# Vacancy-limited oxygen permeation: molecular flux and ion flux

## Result

A neutral oxide film of thickness $L$ separates oxygen gas at pressure $p_h$ from a scavenger that holds the effective oxygen pressure at $p_l<p_h$. The mobile defects are doubly charged oxygen vacancies and the electrons that compensate them. The ionic conductivity is

$$\sigma_i=s_0u,\qquad u=\left(\frac{p}{p_0}\right)^{-1/6},\tag{1}$$

where $s_0$ is its value at a reference pressure $p_0$. Under the premises below, the steady flux of O₂ molecules from the gas toward the scavenger, in moles per area and time, is

$$J=t_e\,\frac{3RTs_0}{8F^2L}\left[\left(\frac{p_l}{p_0}\right)^{-1/6}-\left(\frac{p_h}{p_0}\right)^{-1/6}\right].\tag{2}$$

Here $R$ is the gas constant, $T$ the temperature and $F$ the Faraday constant. The electronic transference number is $t_e=\sigma_e/(\sigma_i+\sigma_e)$, with $\sigma_e$ the electronic conductivity. When electronic conduction dominates, $t_e\to1$.

The flux of oxide ions through the film is $2J$. Mistaking it for the molecular flux doubles the answer, as the wrong attempt below shows.

## Premises and conventions

The film is planar, isothermal and in a steady state, with the gas at $x=0$ and the scavenger at $x=L$. Molar fluxes are measured relative to the immobile cation lattice and are positive toward the scavenger. They are $j_V$ for vacancies, $j_e$ for electrons and $j_O$ for oxide ions. An ion that jumps into a vacancy moves the vacancy the opposite way, so $j_O=-j_V$.

**Local equilibrium.** In Kröger–Vink notation, the reaction

$$\mathrm{O_O^\times}\rightleftharpoons\mathrm{V_O^{\bullet\bullet}}+2e'+\tfrac12\mathrm{O_2}$$

is in equilibrium at each depth. The local pressure $p$ is defined by the chemical potential per mole of O₂, $\mu=\mu^\circ+RT\ln(p/p_0)$. Let $\eta_e$ be the electrochemical potential of the electrons and $\eta_V$ that of a vacancy relative to a filled site. Then

$$\eta_V+2\eta_e+\tfrac12\mu=0.\tag{3}$$

Each face is in equilibrium with its neighbour, so $p(0)=p_h$ and $p(L)=p_l$. The corresponding values of $u$ are $u_h$ and $u_l$, with $u_l>u_h$.

**Dilute defects and neutrality.** For a vacancy concentration $c$ and an electron concentration $n$, the law of mass action makes $c\,n^2p^{1/2}$ constant. Neutrality with no other charged defect requires $n=2c$, so $c^3\propto p^{-1/2}$ and $c\propto p^{-1/6}$. With constant mobilities, both conductivities are proportional to $u$. This proves Eq. (1) and makes $t_e$ independent of depth.

**Transport.** Each carrier moves down the gradient of its own electrochemical potential, and no net electric current flows:

$$j_V=-\frac{\sigma_i}{4F^2}\frac{d\eta_V}{dx},\qquad j_e=-\frac{\sigma_e}{F^2}\frac{d\eta_e}{dx},\qquad 2j_V-j_e=0.\tag{4}$$

## A wrong attempt

**This attempt is wrong. One of its steps is false, and so is its answer**, which is written $J_w$ to keep it apart from $J$.

*Step 1.* Differentiate Eq. (3) and eliminate the two gradients with Eq. (4):

$$4F^2j_V\left(\frac1{\sigma_i}+\frac1{\sigma_e}\right)=\frac12\frac{d\mu}{dx}.$$

The bracket equals $1/(t_e\sigma_i)$, and $j_O=-j_V$, so

$$j_O=-\frac{t_e\sigma_iRT}{8F^2}\frac{d\ln p}{dx}.\tag{A1}$$

*Step 2.* Equation (1) gives $\sigma_i\,d\ln p=-6s_0\,du$. In the steady state $j_O$ is independent of $x$, so $u$ is linear in $x$ and

$$j_O=\frac{3t_eRTs_0}{4F^2}\frac{du}{dx}=\frac{3t_eRTs_0}{4F^2L}(u_l-u_h).\tag{A2}$$

*Step 3.* The oxygen that crosses the film is the oxygen taken from the gas, so set

$$J_w=j_O.\tag{A3}$$

*Step 4.* The O₂ flux would then be

$$J_w=\frac{3t_eRTs_0}{4F^2L}(u_l-u_h)\qquad\textbf{(wrong)}.\tag{A4}$$

This expression has the dimensions of a molar flux, points toward the scavenger and vanishes for equal pressures. None of these checks exposes it.

## The symptom: the power balance fails

Moving one mole of O₂ from the gas to the scavenger releases the Gibbs energy $RT\ln(p_h/p_l)$. The steady, isothermal film stores none of it and delivers no electrical work, and its faces, being in equilibrium, dissipate nothing. The release per area and time must therefore equal the dissipation $P$ of the two carrier flows inside the film:

$$J\,RT\ln\frac{p_h}{p_l}=P.\tag{5}$$

Each carrier dissipates the square of its current density divided by its conductivity. With $j_e=2j_V=-2j_O$,

$$P=\int_0^L\left[\frac{(2Fj_V)^2}{\sigma_i}+\frac{(Fj_e)^2}{\sigma_e}\right]dx=\frac{4F^2j_O^2}{t_es_0}\int_0^L\frac{dx}{u}.$$

For the linear profile of $u$,

$$\int_0^L\frac{dx}{u}=\frac{L\ln(u_l/u_h)}{u_l-u_h}=\frac{L\ln(p_h/p_l)}{6(u_l-u_h)}.$$

Replacing one factor of $j_O$ by Eq. (A2) leaves

$$P=\tfrac12\,j_O\,RT\ln\frac{p_h}{p_l}.\tag{6}$$

The attempt claims a release of $J_wRT\ln(p_h/p_l)=2P$. Half of that power is neither stored, dissipated nor delivered as work, in contradiction with Eq. (5).

## The faulty line

The fault is Eq. (A3). Equations (A1) and (A2) follow from the premises and give the flux of oxide **ions**. Step 3 equates it to a flux of **molecules**, although the quantity conserved is the number of oxygen atoms. According to Eq. (A3), the gas would supply $2j_O$ moles of atoms per area and time while the film carries away $j_O$. The remainder would accumulate at $x=0$, which a steady state excludes.

## The mended derivation

The reaction at the gas face is

$$\mathrm{O_2}+2\mathrm{V_O^{\bullet\bullet}}+4e'\longrightarrow2\mathrm{O_O^\times}.$$

One molecule fills two vacancies and takes up four electrons. Equation (A3) is therefore replaced by

$$J=\tfrac12j_O=-\tfrac12j_V=-\tfrac14j_e.\tag{7}$$

The ionic current density has the magnitude $2Fj_O=4FJ$: the charge $2F$ belongs to a mole of ions, and $4F$ to a mole of molecules. Combining Eq. (7) with Eq. (A1) gives

$$J=-\frac{t_e\sigma_iRT}{16F^2}\frac{d\ln p}{dx}.$$

Since $J$ is constant, integration across the film yields

$$J=\frac{t_eRTs_0}{16F^2L}\int_{p_l}^{p_h}\left(\frac{p}{p_0}\right)^{-1/6}\frac{dp}{p}=\frac{t_eRTs_0}{16F^2L}\cdot6\,(u_l-u_h).$$

This is Eq. (2). With $J=j_O/2$, Eq. (6) also satisfies the power balance (5).

## Size of the error: reduced HfO₂ on a Ti getter

Take a model film standing for thick reduced HfO₂ and obeying the premises above. Its thickness is 10 µm and its temperature 1200 K. It faces oxygen at $p_h$ = 0.1 Pa, and the reference pressure is $p_0$ = 10⁵ Pa. Four parameters are assumed, so the results belong to the model:

- The ionic conductivity at $p_0$ is $s_0$ = 10⁻⁹ S/m.
- The conductivity ratio $\sigma_e/\sigma_i$ is 100, which gives $t_e$ = 0.990.
- The Ti getter holds the effective pressure at $p_l$ = 10⁻³¹ Pa until it is full.
- From the start of steady flow, the getter can take up $Q$ = 0.02 mol of oxygen atoms per square metre.

Then $u_h$ = 10 and $u_l$ = 1.00 × 10⁶. Equation (A2) gives an ion flux of 7.96 × 10⁻⁵ mol m⁻² s⁻¹, and Eq. (6) a dissipation of 27.4 W/m². Each molecule brings two atoms, so a molecular flux $J$ fills the getter in the time $\tau=Q/(2J)$.

| Quantity | Wrong, from Eq. (A4) | Correct, from Eq. (2) |
|---|---|---|
| O₂ flux (mol m⁻² s⁻¹) | 7.96 × 10⁻⁵ | 3.98 × 10⁻⁵ |
| Oxygen atoms drawn from the gas (mol m⁻² s⁻¹) | 1.59 × 10⁻⁴ | 7.96 × 10⁻⁵ |
| Gibbs energy released (W/m²) | 54.9 | 27.4 |
| Time to fill the getter (s) | 126 | 251 |

In the correct column, the atom supply matches the ion flux and the released power matches the dissipation. The wrong column overstates the O₂ flux by 100 % and halves the life of the getter.

The ratio $J_w/J=2$ is independent of $T$, $L$, $s_0$, $t_e$ and both pressures, so the way the flux scales with these quantities cannot reveal the slip. A value of $s_0$ extracted from a known O₂ flux with Eq. (A4) comes out at half the true one.

For the model film to carry the flux $J_w$, the getter would have to raise $u_l$ to $2u_l-u_h$. The slip is thus equivalent to underestimating the getter's oxygen pressure by the factor $(2-u_h/u_l)^6$, which is 64.0 here.

The wrong and the correct O₂ flux run as parallel lines, a factor of 2 apart, when plotted against $p_l$ on logarithmic axes with the other parameters of the model film held fixed. Both have the slope $-1/6$ in this range, where $u_l\gg u_h$, so the slope cannot tell them apart. The correct line reaches the tabulated $J_w$ only at $p_l$ = 1.56 × 10⁻³³ Pa, instead of the assumed 10⁻³¹ Pa.

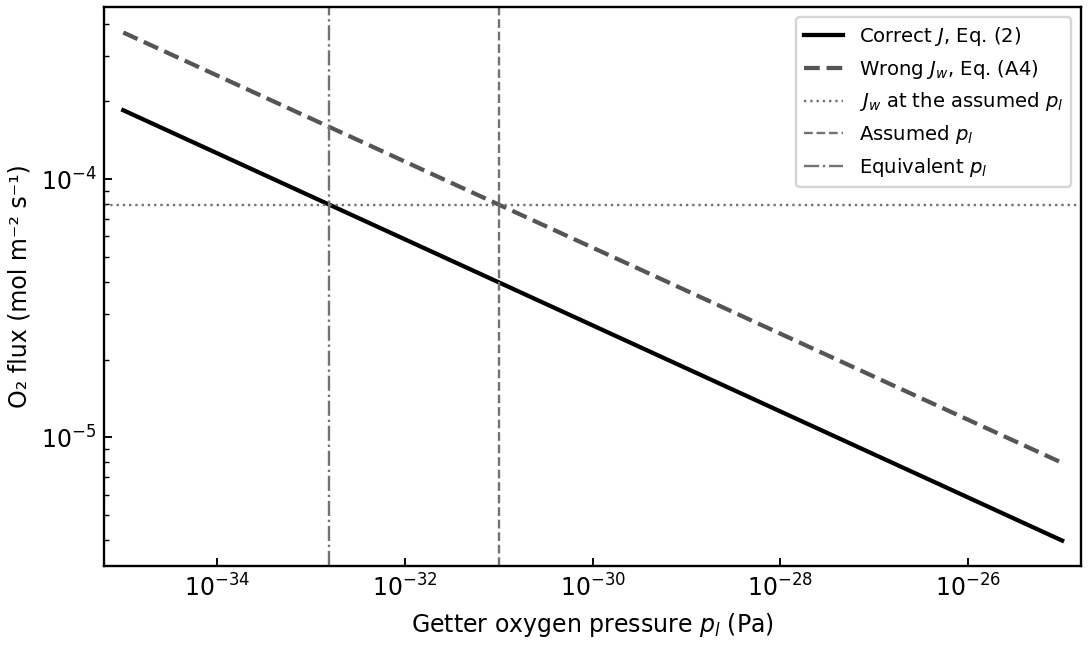

